# Defect eigenvalues and vertical charge transition levels

A charge transition level is a difference of total energies, whereas a defect eigenvalue is a slope of the total energy with respect to occupation. This page derives the offset between them, using the electron polaron in rutile TiO$_2$ as the running case.

## 1. Premises and conventions

- The polaron is one extra electron in one localized spin-orbital $\varphi_d$, with occupation $0\le f\le 1$ and charge $q=-f$ in units of the elementary charge. All other occupations are fixed.
- $E(f;R)$ is the self-consistent total energy at nuclear positions $R$. The electrons adjust to each $f$; the nuclei do not.
- $\varphi_d$ stays localized and below the conduction band edge for every $f$ at the geometry considered.
- $E$ is twice continuously differentiable in $f$ between 0 and 1. Values of derivatives at $f=0$ and $f=1$ are limits taken from inside this interval.
- $R_0$ minimizes $E(0;R)$ and is the undistorted crystal. $R_1$ minimizes $E(1;R)$ and is the polaron geometry.
- Energies and eigenvalues are those of an isolated polaron, with finite-size effects already removed from both.
- The conduction band edge $\varepsilon_C$ is the energy for adding one electron to the undistorted crystal. It is the zero of electron energies.

A transition level is the Fermi level $E_F$ at which the two charge states have equal formation energies. Since the added electron comes from a reservoir at $E_F$, equality requires $E_F$ to equal the energy of state $f=1$ minus that of state $f=0$. This gives two levels:

$$\mu_v(R)=E(1;R)-E(0;R)\quad\text{(vertical)},$$

$$\mu_{th}=E(1;R_1)-E(0;R_0)\quad\text{(thermal)}.$$

## 2. The eigenvalue is a slope

Let $E$ be a functional of the one-particle density matrix $\gamma=\sum_i f_i|\varphi_i\rangle\langle\varphi_i|$. Its derivative defines the one-particle Hamiltonian $h$ through $dE=\mathrm{Tr}(h\,d\gamma)$, and self-consistency means $h\varphi_i=\varepsilon_i\varphi_i$ with normalized orbitals.

Now change $f=f_d$ at fixed $R$. Both the occupation and the orbitals respond, so with primes for $d/df$

$$\frac{dE}{df}=\langle\varphi_d|h|\varphi_d\rangle+\sum_i f_i\big(\langle\varphi_i'|h|\varphi_i\rangle+\langle\varphi_i|h|\varphi_i'\rangle\big).$$

Because the orbitals are eigenfunctions of $h$, the sum becomes $\sum_i f_i\varepsilon_i\,\frac{d}{df}\langle\varphi_i|\varphi_i\rangle$, which vanishes by normalization. What remains is Janak's theorem,

$$\frac{dE}{df}=\varepsilon(f),$$

where $\varepsilon(f)$ is the eigenvalue of $\varphi_d$ at occupation $f$. The label $R$ is dropped until section 5.

## 3. The offset for any curvature

Integrating the slope gives the vertical level as the average eigenvalue along the path:

$$\mu_v=\int_0^1\varepsilon(f)\,df.$$

Subtract this from $\varepsilon(1)$, and write the difference of eigenvalues as an integral of $E''=d\varepsilon/df$:

$$\varepsilon(1)-\mu_v=\int_0^1 df\int_f^1 ds\,E''(s)=\int_0^1 s\,E''(s)\,ds.$$

The last step exchanges the order of integration: for given $s$, the variable $f$ runs from 0 to $s$. In the same way,

$$\mu_v-\varepsilon(0)=\int_0^1 df\int_0^f ds\,E''(s)=\int_0^1(1-s)\,E''(s)\,ds,$$

because here $f$ runs from $s$ to 1.

If $E''\ge 0$ throughout, both integrals are non-negative and $\varepsilon(0)\le\mu_v\le\varepsilon(1)$. The two distances need not be equal, since the weights $s$ and $1-s$ differ.

## 4. Constant curvature

Now add the premise $E''(f)=u$, independent of $f$. Both weights integrate to $1/2$, so

$$\boxed{\;\varepsilon(1)-\mu_v=\frac{u}{2}=\mu_v-\varepsilon(0)\;}$$

Three consequences follow.

1. **The level is the midpoint.** Adding and subtracting the two equalities gives
$$u=\varepsilon(1)-\varepsilon(0),\qquad \mu_v=\tfrac12[\varepsilon(0)+\varepsilon(1)].$$
For $u>0$ the occupied eigenvalue lies above the level and the empty one below it; for $u<0$ the order is reversed.

2. **The offset measures the departure from linearity.** Integrating $\varepsilon(f)=\varepsilon(0)+uf$ gives $E(f)=E(0)+\varepsilon(0)f+\tfrac12uf^2$. Relative to the straight line between the end points,
$$E(f)-\big[(1-f)E(0)+fE(1)\big]=-\tfrac{u}{2}f(1-f).$$
This vanishes for all $f$ exactly when $u=0$. Under constant curvature, an eigenvalue at either end therefore equals the vertical level if and only if $E$ is linear between the two integer occupations.

3. **Without the premise of constant curvature, that "only if" can fail.** Take $E(f)=w(f^2-\tfrac12f^3)$ with $w\neq0$. Then $\varepsilon(1)=w/2=\mu_v$, although $E$ is not linear. The other eigenvalue, $\varepsilon(0)=0$, still misses the level by $w/2$.

## 5. From the vertical to the thermal level

The offset above concerns one fixed geometry. To reach the thermal level from the polaron geometry, add and subtract $E(0;R_1)$:

$$\mu_{th}=\underbrace{E(1;R_1)-E(0;R_1)}_{\mu_v(R_1)}+\underbrace{E(0;R_1)-E(0;R_0)}_{\lambda_0}.$$

Here $\lambda_0$ is the energy released when the crystal relaxes after the electron has been removed. It is non-negative because $R_0$ minimizes $E(0;R)$. Inserting the constant-curvature result at $R_1$ gives

$$\mu_{th}=\varepsilon(1;R_1)-\frac{u}{2}+\lambda_0=\varepsilon(0;R_1)+\frac{u}{2}+\lambda_0.$$

Curvature and relaxation are separate contributions. Setting $u=0$ aligns the eigenvalue with $\mu_v(R_1)$, but leaves the distance $\lambda_0$ to $\mu_{th}$. Conversely, if $\lambda_0=u/2$, the occupied eigenvalue coincides with the thermal level while $E$ is still curved.

## 6. A model that contains every term

Let $x$ describe the response of the other electrons and $Q$ the lattice distortion, both treated as linear responses:

$$W=af+\tfrac12Uf^2-gfx+\tfrac12kx^2-GfQ+\tfrac12KQ^2,\qquad k,K>0.$$

The electrons adjust at each $f$, so $\partial W/\partial x=0$ and $x=gf/k$. Substitution gives

$$E(f;Q)=af+\tfrac12uf^2-GfQ+\tfrac12KQ^2,\qquad u=U-\frac{g^2}{k}.$$

The curvature is constant: it is the coefficient $U$, the curvature at fixed $x$ and $Q$, lowered by $g^2/k$ through the response of the other electrons. The slope at fixed $Q$ is $\varepsilon(f;Q)=a+uf-GQ$.

Minimizing over $Q$ gives $Q_0=0$ for the empty state and $Q_1=G/K$ for the occupied one. Hence

$$\mu_v(Q_1)=a+\frac u2-\frac{G^2}{K},\qquad \lambda_0=\frac{G^2}{2K},\qquad \mu_{th}=a+\frac u2-\frac{G^2}{2K},$$

in agreement with $\mu_{th}=\mu_v(Q_1)+\lambda_0$.

## 7. Numerical illustration: a model polaron in rutile TiO$_2$

Take constant curvature and three assumed parameters, with eigenvalues measured from $\varepsilon_C$ at the polaron geometry:

- empty eigenvalue $\varepsilon(0;R_1)$: −1.5 eV (assumed);
- occupied eigenvalue $\varepsilon(1;R_1)$: −0.7 eV (assumed);
- relaxation energy $\lambda_0$: 0.6 eV (assumed).

To place the result in the gap, the model uses the compiled electrical-transport band gap of rutile, 3.05 eV (listed by Jiangang He 2017, temperature not stated).

| Step | Formula | Value (eV) |
|---|---|---|
| Curvature | $u=\varepsilon(1)-\varepsilon(0)$ | 0.80 |
| Offset of each eigenvalue | $u/2$ | 0.40 |
| Vertical level from $\varepsilon_C$ | $\mu_v=\varepsilon(1)-u/2$ | -1.10 |
| Thermal level from $\varepsilon_C$ | $\mu_{th}=\mu_v+\lambda_0$ | -0.50 |
| Thermal level from the valence band edge | $E_g+\mu_{th}$ | 2.55 |

The vertical level lies midway between the eigenvalues. The thermal level lies above both of them, because here $\lambda_0>u/2$. It is also below $\varepsilon_C$, so the model polaron is bound by 0.50 eV relative to an electron at the band edge of the undistorted crystal.

The eigenvalue $\varepsilon(f;R_1)$, measured from $\varepsilon_C$, is plotted against the occupation $f$ at the fixed polaron geometry, for end values of −1.5 eV and −0.7 eV; horizontal lines mark the two transition levels for $\lambda_0=$ 0.6 eV. The eigenvalue crosses the vertical level at $f=1/2$ and misses it by $u/2$ at either end. It stays below the thermal level at every occupation.

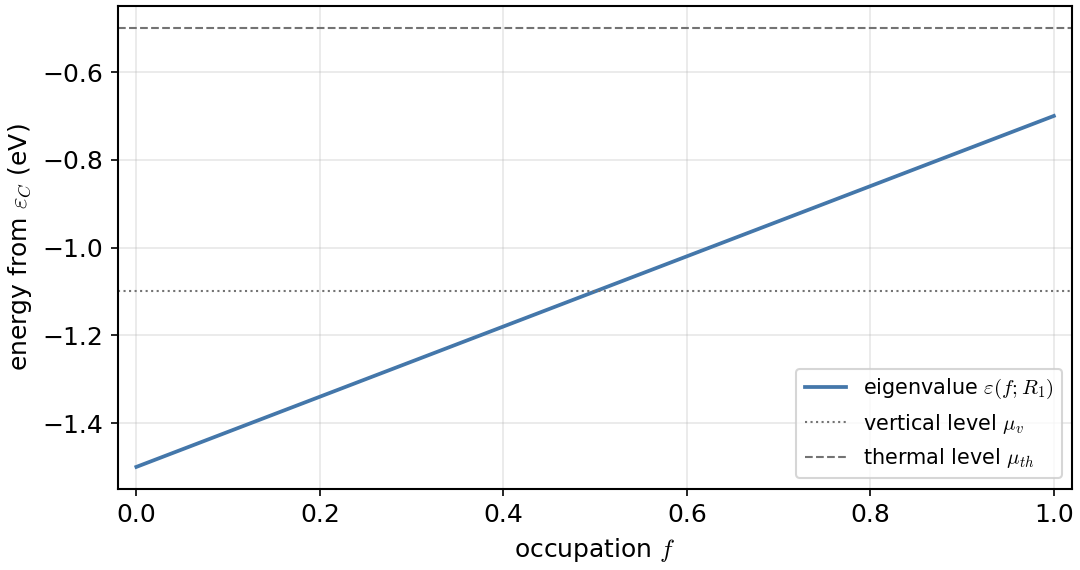

